# Plastic ratcheting of a metal film under steady shear and thermal cycling

Consider a metal film that is bonded to a substrate and neither hardens nor creeps. It can carry a steady shear stress below its shear yield stress without flowing. If the temperature is also cycled between two fixed values, and the thermal mismatch makes this film yield on each heating and each cooling, it gains the same increment of plastic shear in every cycle after the first passage from one temperature to the other. This accumulation is called **ratcheting**. The outcome in which plastic flow stops and the cycles become elastic is called **shakedown**. This page derives the condition that separates the two and the shear strain gained per cycle, then evaluates both for a model aluminium film under SiO₂ in a power chip.

## Premises and conventions

The axes $x_1$ and $x_2$ lie in the plane of the film, and $x_3$ points away from the substrate. Tensile stress is positive, and repeated indices are summed. The symbol $\gamma=2\varepsilon_{13}$ denotes the engineering shear strain, which is twice the tensor component.

1. **Geometry.** The film occupies $0<x_3<h$. It is bonded to a substrate below and to a cover layer above. The layers are unbounded in the plane, and stress and strain do not depend on $x_1$ or $x_2$.
2. **Substrate constraint.** The film is thin in the sense that the substrate stays flat and imposes its own thermal strain on it: $d\varepsilon_{11}=d\varepsilon_{22}=\alpha_s\,dT$ and $d\varepsilon_{12}=0$. Here $\alpha_s$ is the expansion coefficient of the substrate.
3. **Load.** The outer face of the cover carries a constant shear traction $\tau$ along $x_1$ and no other traction. The cover is free to move with the top of the film. There are no body forces and no inertia.
4. **Material.** The film is isotropic, with Young's modulus $E$, Poisson's ratio $\nu$, shear modulus $G=E/[2(1+\nu)]$ and expansion coefficient $\alpha_f$. It obeys the von Mises yield condition with uniaxial yield strength $Y$ and the associated flow rule. It neither hardens nor creeps. All material constants, including $\alpha_s$, are independent of temperature.
5. **Size of the load.** The shear stress is below the yield stress in pure shear: $|\tau|<Y/\sqrt3$.
6. **Kinematics.** Strains are small and are the sum of elastic, plastic and thermal parts.
7. **Temperature.** The temperature is uniform and moves back and forth between $T_L$ and $T_H$. A monotonic passage from one extreme to the other is called a *stroke*, and two successive strokes make a cycle.
8. **Initial state.** The history starts at one of the extreme temperatures with $\tau$ already applied. The in-plane stress is then uniform and equibiaxial, $\sigma_{11}=\sigma_{22}=\sigma_0$ and $\sigma_{12}=0$, and the stress lies inside or on the yield surface.

We write

$$\Delta\alpha=\alpha_f-\alpha_s\neq0,\qquad \Delta T=T_H-T_L>0 .$$

Thus $\Delta T$ is the full range of the cycle, twice its amplitude.

## The constitutive equations

By premises 4 and 6, a strain increment in the film is

$$d\varepsilon_{ij}=\frac{1+\nu}{E}\,d\sigma_{ij}-\frac{\nu}{E}\,d\sigma_{kk}\,\delta_{ij}+d\varepsilon^p_{ij}+\alpha_f\,dT\,\delta_{ij}. \tag{1}$$

The first two terms are Hooke's law, the third is the plastic strain and the last is the thermal strain. With the stress deviator $S_{ij}=\sigma_{ij}-\tfrac13\sigma_{kk}\delta_{ij}$, the von Mises condition reads

$$f=\tfrac32\,S_{ij}S_{ij}-Y^2\le0 . \tag{2}$$

The associated flow rule makes the plastic strain increment parallel to $\partial f/\partial\sigma_{ij}=3S_{ij}$. Absorbing the factor 3 into a scalar multiplier $d\lambda$ gives

$$d\varepsilon^p_{ij}=S_{ij}\,d\lambda,\qquad d\lambda\ge0 . \tag{3}$$

A positive $d\lambda$ requires that the stress lie on the yield surface and stay there, $f=0$ and $df=0$. Otherwise $d\lambda=0$. Equation (3) fixes the direction of the plastic strain increment and leaves its size open. Step 4 obtains the size from the substrate constraint.

## Step 1: the stress state

Since nothing varies with $x_1$ or $x_2$, equilibrium reduces to $\partial\sigma_{i3}/\partial x_3=0$ in both the cover and the film. Traction is continuous across their interface, so the values at the outer face hold throughout the film:

$$\sigma_{13}=\tau,\qquad \sigma_{23}=0,\qquad \sigma_{33}=0 .$$

The cover therefore passes $\tau$ to the film unchanged, whatever its thickness and elastic constants.

Next we show that the in-plane stress stays equibiaxial. Let $D=\sigma_{11}-\sigma_{22}$, which also equals $S_{11}-S_{22}$. Subtract the 22 component of (1) from the 11 component. The thermal terms and the terms in $d\sigma_{kk}$ cancel, and the left side vanishes by premise 2. With (3), what remains is

$$0=\frac{dD}{2G}+D\,d\lambda,\qquad\text{so that}\qquad d(D^2)=-4G\,D^2\,d\lambda\le0 .$$

The quantity $D^2$ starts at zero and cannot increase, so it stays zero. The 12 component of (1) gives the same equation with $\sigma_{12}$ in place of $D$, so $\sigma_{12}$ stays zero too.

Every point of the film has the same initial state and the same imposed history, and hence the same stress. That stress contains a single unknown, the biaxial stress $\sigma$:

$$[\sigma_{ij}]=\begin{pmatrix}\sigma&0&\tau\\0&\sigma&0\\\tau&0&0\end{pmatrix},\qquad [S_{ij}]=\begin{pmatrix}\sigma/3&0&\tau\\0&\sigma/3&0\\\tau&0&-2\sigma/3\end{pmatrix}. \tag{4}$$

The deviator follows by subtracting the mean stress $2\sigma/3$ from each diagonal entry.

## Step 2: the elastic range

Summing the squares of the entries of the deviator gives

$$S_{ij}S_{ij}=\frac{\sigma^2}{9}+\frac{\sigma^2}{9}+\frac{4\sigma^2}{9}+2\tau^2=\frac23\left(\sigma^2+3\tau^2\right).$$

The yield condition (2) becomes $\sigma^2+3\tau^2\le Y^2$. Because $\tau$ is fixed, this is a restriction on $\sigma$:

$$-s\le\sigma\le s,\qquad s=\sqrt{Y^2-3\tau^2}. \tag{5}$$

Premise 5 makes $s$ real and positive. The film yields in biaxial tension at $\sigma=+s$ and in biaxial compression at $\sigma=-s$. The shear stress narrows the elastic range of $\sigma$ from a width $2Y$ to a width $2s$.

## Step 3: the direction of plastic flow

Write $\varepsilon^p=\varepsilon^p_{11}=\varepsilon^p_{22}$ for the in-plane plastic strain and $\gamma^p=2\varepsilon^p_{13}$ for the plastic shear strain. Inserting (4) into (3) gives

$$d\varepsilon^p=\frac{\sigma}{3}\,d\lambda,\qquad d\varepsilon^p_{33}=-2\,d\varepsilon^p,\qquad d\gamma^p=2\tau\,d\lambda . \tag{6}$$

During flow $\sigma=\pm s$ is nonzero, so we can eliminate $d\lambda=3\,d\varepsilon^p/\sigma$ and obtain $d\gamma^p=(6\tau/\sigma)\,d\varepsilon^p$. Since $d\lambda\ge0$, the increment $d\varepsilon^p$ has the sign of $\sigma$. The ratio $d\varepsilon^p/\sigma$ is therefore $|d\varepsilon^p|/s$ in both tension and compression, and

$$d\gamma^p=\frac{6\tau}{s}\,\bigl|d\varepsilon^p\bigr| . \tag{7}$$

Equation (7) is the mechanism of the ratchet. The in-plane plastic strain changes direction when $\sigma$ changes sign, whereas the plastic shear advances in the direction of $\tau$ in both cases. The accumulated shear is proportional to the total distance that $\varepsilon^p$ has travelled, forward and backward together.

## Step 4: the amount of plastic flow

Take the 11 component of (1) with the stress (4), and set it equal to the substrate strain of premise 2:

$$\frac{1-\nu}{E}\,d\sigma+d\varepsilon^p+\alpha_f\,dT=\alpha_s\,dT .$$

Define the biaxial modulus $M$ and the mismatch strain $e$ by

$$M=\frac{E}{1-\nu},\qquad de=-\Delta\alpha\,dT .$$

The constraint then takes the form

$$\frac{d\sigma}{M}+d\varepsilon^p=de . \tag{8}$$

Each increment of mismatch must be taken up by elastic or plastic strain. There are three cases.

- **Inside the elastic range**, $|\sigma|<s$. Here $d\lambda=0$, so $d\sigma=M\,de$.
- **At yield, with $de$ of the same sign as $\sigma$.** Take $\sigma=s$ and $de>0$. The bound (5) forbids $d\sigma>0$, so (8) requires $d\varepsilon^p>0$. Flow keeps the stress on the yield surface, so $d\sigma=0$ and $d\varepsilon^p=de$.
- **At yield, with $de$ of the opposite sign.** Take $\sigma=s$ and $de<0$. Equation (6) gives $d\varepsilon^p\ge0$, so (8) requires $d\sigma<0$. The stress leaves the yield surface, so $d\lambda=0$ and $d\sigma=M\,de$.

The arguments at $\sigma=-s$ are the same with all signs reversed. In each case the increment of mismatch is either wholly elastic or wholly plastic.

Over one stroke, $e$ rises or falls monotonically by

$$\Delta e=|\Delta\alpha\,\Delta T| .$$

Consider a rising stroke that starts from a stress $\sigma_a$. The mismatch needed to reach tensile yield is $(s-\sigma_a)/M$, and any excess becomes plastic strain. The final stress $\sigma_b$ and the plastic strain of the stroke are

$$\sigma_b=\min(\sigma_a+M\Delta e,\;s),\qquad \Delta\varepsilon^p=\max\!\left(0,\;\Delta e-\frac{s-\sigma_a}{M}\right). \tag{9}$$

For a falling stroke that starts from $\sigma_a$, the same reasoning gives

$$\sigma_b=\max(\sigma_a-M\Delta e,\;-s),\qquad \Delta\varepsilon^p=-\max\!\left(0,\;\Delta e-\frac{s+\sigma_a}{M}\right). \tag{10}$$

## Step 5: repeated strokes

The quantity $M\Delta e$ is the stress range that an elastic film would go through. We compare it with the width $2s$ of the elastic range. Let the first stroke be a rising one. Equations (9) and (10) turn into each other when the signs of stress and strain are reversed, so a falling first stroke leads to the same conclusions.

### Shakedown: $M\Delta e\le2s$

If the first stroke produces no plastic strain, the second retraces it elastically and returns the stress to $\sigma_0$. All later cycles repeat this elastic path.

If the first stroke does produce plastic strain, it ends at $\sigma=s$. By (10), the second stroke ends at $s-M\Delta e\ge-s$ and produces no plastic strain. By (9), the third stroke returns the stress to $s$, again without plastic strain, and this path repeats.

In both cases plastic flow is confined to the first stroke. Equation (7) then shows that no shear accumulates afterwards. The film shakes down for every initial stress allowed by premise 8.

### Reversed yielding: $M\Delta e>2s$

Since $\sigma_0\ge-s$, we have $\sigma_0+M\Delta e>s$, and the first stroke ends at $\sigma=s$ whatever the initial stress. The second stroke starts there and, by (10), ends at $-s$. The third starts at $-s$ and, by (9), ends at $s$. From the end of the first stroke onward the stress is periodic and independent of $\sigma_0$.

Each of these later strokes spends a mismatch $2s/M$ on crossing the elastic range. The remainder is a plastic strain of magnitude

$$q=\Delta e-\frac{2s}{M}>0 . \tag{11}$$

The temperature change needed for the elastic crossing is

$$\Delta T_c=\frac{2s}{M\,|\Delta\alpha|}=\frac{2(1-\nu)\sqrt{Y^2-3\tau^2}}{E\,|\Delta\alpha|}, \tag{12}$$

so the condition $M\Delta e>2s$ is the same as $\Delta T>\Delta T_c$.

For $\Delta\alpha>0$, heating lowers $e$ and drives the film into compression. The periodic cycle then has the four legs below, with the last column taken from (7).

| Leg | Temperature | Stress $\sigma$ | Change of $\varepsilon^p$ | Change of $\gamma^p$ |
|---|---|---|---|---|
| Elastic heating | $T_L\to T_L+\Delta T_c$ | $s\to-s$ | $0$ | $0$ |
| Plastic heating | $T_L+\Delta T_c\to T_H$ | $-s$ | $-q$ | $6\tau q/s$ |
| Elastic cooling | $T_H\to T_H-\Delta T_c$ | $-s\to s$ | $0$ | $0$ |
| Plastic cooling | $T_H-\Delta T_c\to T_L$ | $s$ | $+q$ | $6\tau q/s$ |

For $\Delta\alpha<0$, the entries for $\sigma$ and $\varepsilon^p$ change sign and the last column is unchanged.

## Step 6: the shear strain per cycle

Over a periodic cycle the two changes of $\varepsilon^p$ cancel. By (6), so do the changes of $\varepsilon^p_{33}$, and the film returns to the same thickness. The two changes of $\gamma^p$ add up to $12\tau q/s$. The elastic shear strain $\tau/G$ is constant, so this sum is also the change $\Delta\gamma$ of the total shear strain.

Substituting (11) and including the shakedown case gives the result. Under premises 1 to 8, each cycle after the first stroke adds the shear strain

$$\boxed{\;\Delta\gamma=\frac{12\,\tau}{s}\left[\,|\Delta\alpha\,\Delta T|-\frac{2(1-\nu)\,s}{E}\right],\qquad s=\sqrt{Y^2-3\tau^2}\;} \tag{13}$$

when the bracket is positive. When the bracket is zero or negative, the film shakes down and $\Delta\gamma=0$.

The factor 12 is the product of three factors: 2 from the definition of engineering shear, 3 from $S_{11}=\sigma/3$, and 2 from the two strokes of a cycle. The duration of the cycle does not appear, because the constitutive equations contain no time scale.

To convert strain to displacement, note that the substrate is flat and $\varepsilon_{33}$ is uniform. The displacement $u_3$ is then independent of $x_1$, and $\gamma=\partial u_1/\partial x_3$. Integration through the thickness shows that the cover advances relative to the substrate by

$$\Delta u=h\,\Delta\gamma \tag{14}$$

per cycle. After $N$ periodic cycles the added shear strain is $N\Delta\gamma$ and the added displacement is $Nh\,\Delta\gamma$, as long as the accumulated strain remains small in the sense of premise 6.

## Consequences

### The map of regimes

Introduce a dimensionless shear load and a dimensionless thermal load,

$$\beta=\frac{\sqrt3\,\tau}{Y},\qquad \theta=\frac{M\Delta e}{2Y}.$$

Then $s=Y\sqrt{1-\beta^2}$ and $\Delta e=2Y\theta/M$, and (13) becomes

$$\Delta\gamma=\frac{8\sqrt3\,Y}{M}\,\beta\left[\frac{\theta}{\sqrt{1-\beta^2}}-1\right]. \tag{15}$$

The bracket is positive when $\theta^2+\beta^2>1$. The shakedown boundary is thus an arc of the unit circle in the $(\beta,\theta)$ plane, and the strip $|\beta|<1$ divides as follows.

| Condition | Behaviour after the first stroke |
|---|---|
| $\theta^2+\beta^2\le1$ | Shakedown, with elastic cycles |
| $\theta>1$ and $\beta=0$ | Alternating plastic strain, with no shear |
| $\theta^2+\beta^2>1$ and $\beta\ne0$ | Ratcheting in the direction of $\tau$ |

For $\theta<1$, ratcheting requires $|\tau|$ to exceed the threshold $(Y/\sqrt3)\sqrt{1-\theta^2}$. For $\theta\ge1$, any nonzero shear stress makes the film ratchet.

### Small shear stress

For $\theta>1$, expanding (15) in powers of $\beta$ gives

$$\Delta\gamma=\frac{24\,\tau}{M}\left[\theta-1+\frac{\theta\beta^2}{2}+O(\beta^4)\right].$$

The leading term is linear in the shear stress:

$$\Delta\gamma_{\rm lin}=\frac{24\,(\theta-1)}{M}\,\tau . \tag{16}$$

The first correction is smaller than this term by the factor $\theta\beta^2/[2(\theta-1)]$. Since $1/\sqrt{1-\beta^2}>1$ for nonzero $\beta$, the linear law underestimates the magnitude of $\Delta\gamma$.

### Plastic work

The plastic work per unit volume is $dW=\sigma_{ij}\,d\varepsilon^p_{ij}$. By (2) and (3), it equals $S_{ij}S_{ij}\,d\lambda=\tfrac23Y^2\,d\lambda$ during flow. By (6), each stroke of the periodic cycle increases $\lambda$ by $3q/s$, so a cycle dissipates

$$W=\frac{4Y^2q}{s}=4sq+\tau\,\Delta\gamma . \tag{17}$$

The second form follows from $Y^2=s^2+3\tau^2$ and (13). Its first term is the plastic work of the two in-plane stress components over two strokes. Its second term is the work of the shear traction, which makes up the fraction $3\tau^2/Y^2=\beta^2$ of the total.

## Numerical illustration: aluminium under SiO₂ in a power chip

Consider a model of a power chip in which an aluminium film of thickness 4 µm lies between a thick substrate and an SiO₂ cover. The temperature cycles between 300 K and 450 K. By Step 1, no property of the oxide enters the calculation.

**Compiled values.** The room-temperature elastic constants of aluminium listed by Blaschke are $C_{11}$ = 106.75 GPa, $C_{12}$ = 60.41 GPa and $C_{44}$ = 28.34 GPa. The linear expansion coefficient at 293 K listed by Kaye and Laby (NPL) is $\alpha_f$ = 23.1 ppm/K. Following premise 4, the model holds these values fixed over the whole cycle.

**Assumed parameters.** We assume a yield strength $Y$ = 100 MPa, a shear stress $\tau$ = 10 MPa and a substrate expansion coefficient $\alpha_s$ = 3 ppm/K. The results below rest on these assumptions and belong to the model.

**Isotropic constants.** We represent the film as an aggregate of randomly oriented cubic grains. Its bulk modulus is $B=(C_{11}+2C_{12})/3$. With $C'=(C_{11}-C_{12})/2$, the Voigt and Reuss averages of the shear modulus are

$$G_V=\frac{2C'+3C_{44}}{5},\qquad G_R=\frac{5}{2/C'+3/C_{44}} .$$

We adopt their arithmetic mean, the Hill average, as $G$. This gives $B$ = 75.9 GPa and $G$ = 26.1 GPa. The isotropic relations

$$E=\frac{9BG}{3B+G},\qquad \nu=\frac{3B-2G}{2(3B+G)}$$

then give $E$ = 70.4 GPa and $\nu$ = 0.345, so that $M$ = 107 GPa.

**Regime.** The shear stress is below the shear yield stress $Y/\sqrt3$ = 57.7 MPa, so premise 5 holds. Equation (5) gives $s$ = 98.5 MPa. With $\Delta\alpha$ = 20.1 ppm/K, equation (12) gives $\Delta T_c$ = 91.2 K. The imposed range of 150 K exceeds this threshold, so the film ratchets. In the periodic cycle it flows in compression from 391 K up to the hot extreme, and in tension from 359 K down to the cold extreme.

**Strain per cycle.** The mismatch range is $\Delta e$ = 0.301 %. Crossing the elastic range uses $2s/M$ = 0.183 %, which leaves $q$ = 0.118 % of plastic strain in each stroke. Multiplying by $12\tau/s$ = 1.22 gives, by (13), a shear strain per cycle of $\Delta\gamma$ = **0.144 %**.

The dimensionless loads are $\beta$ = 0.173 and $\theta$ = 1.62. The linear law (16) gives 0.138 % per cycle, which is lower than the full result by 3.9 % of that result. By (17), each cycle dissipates 4.80 × 10⁵ J/m³, of which the shear traction supplies 3.0 %.

The plot below shows the strain per cycle (13) against the shear stress for three temperature ranges, with $Y$ = 100 MPa and the other material constants held fixed. For $\Delta T$ = 150 K and 110 K, $\theta>1$ and any nonzero shear stress makes the film ratchet, whereas for 75 K, $\theta$ = 0.81 and the film shakes down until $\tau$ exceeds 34 MPa. The linear law (16), drawn for 150 K, is close to the full result at the assumed $\tau$ = 10 MPa but falls far below it as $\tau$ rises toward the shear yield stress.

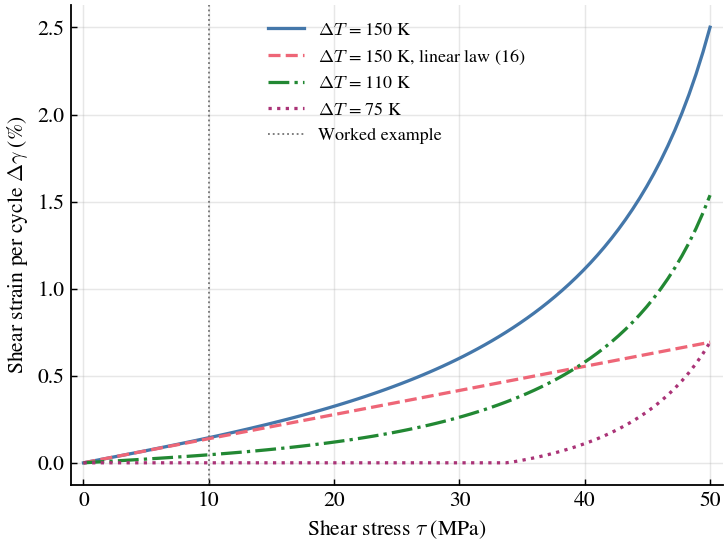

**Displacement of the oxide.** The shear stress acting on an elastic film would displace the cover once, by $h\tau/G$ = 1.53 nm. With thermal cycling, (14) gives a further displacement of 5.76 nm in every cycle. After 20 periodic cycles the model film has gained a shear strain of 2.88 %, and the SiO₂ cover has moved 115 nm relative to the substrate in the direction of the shear stress.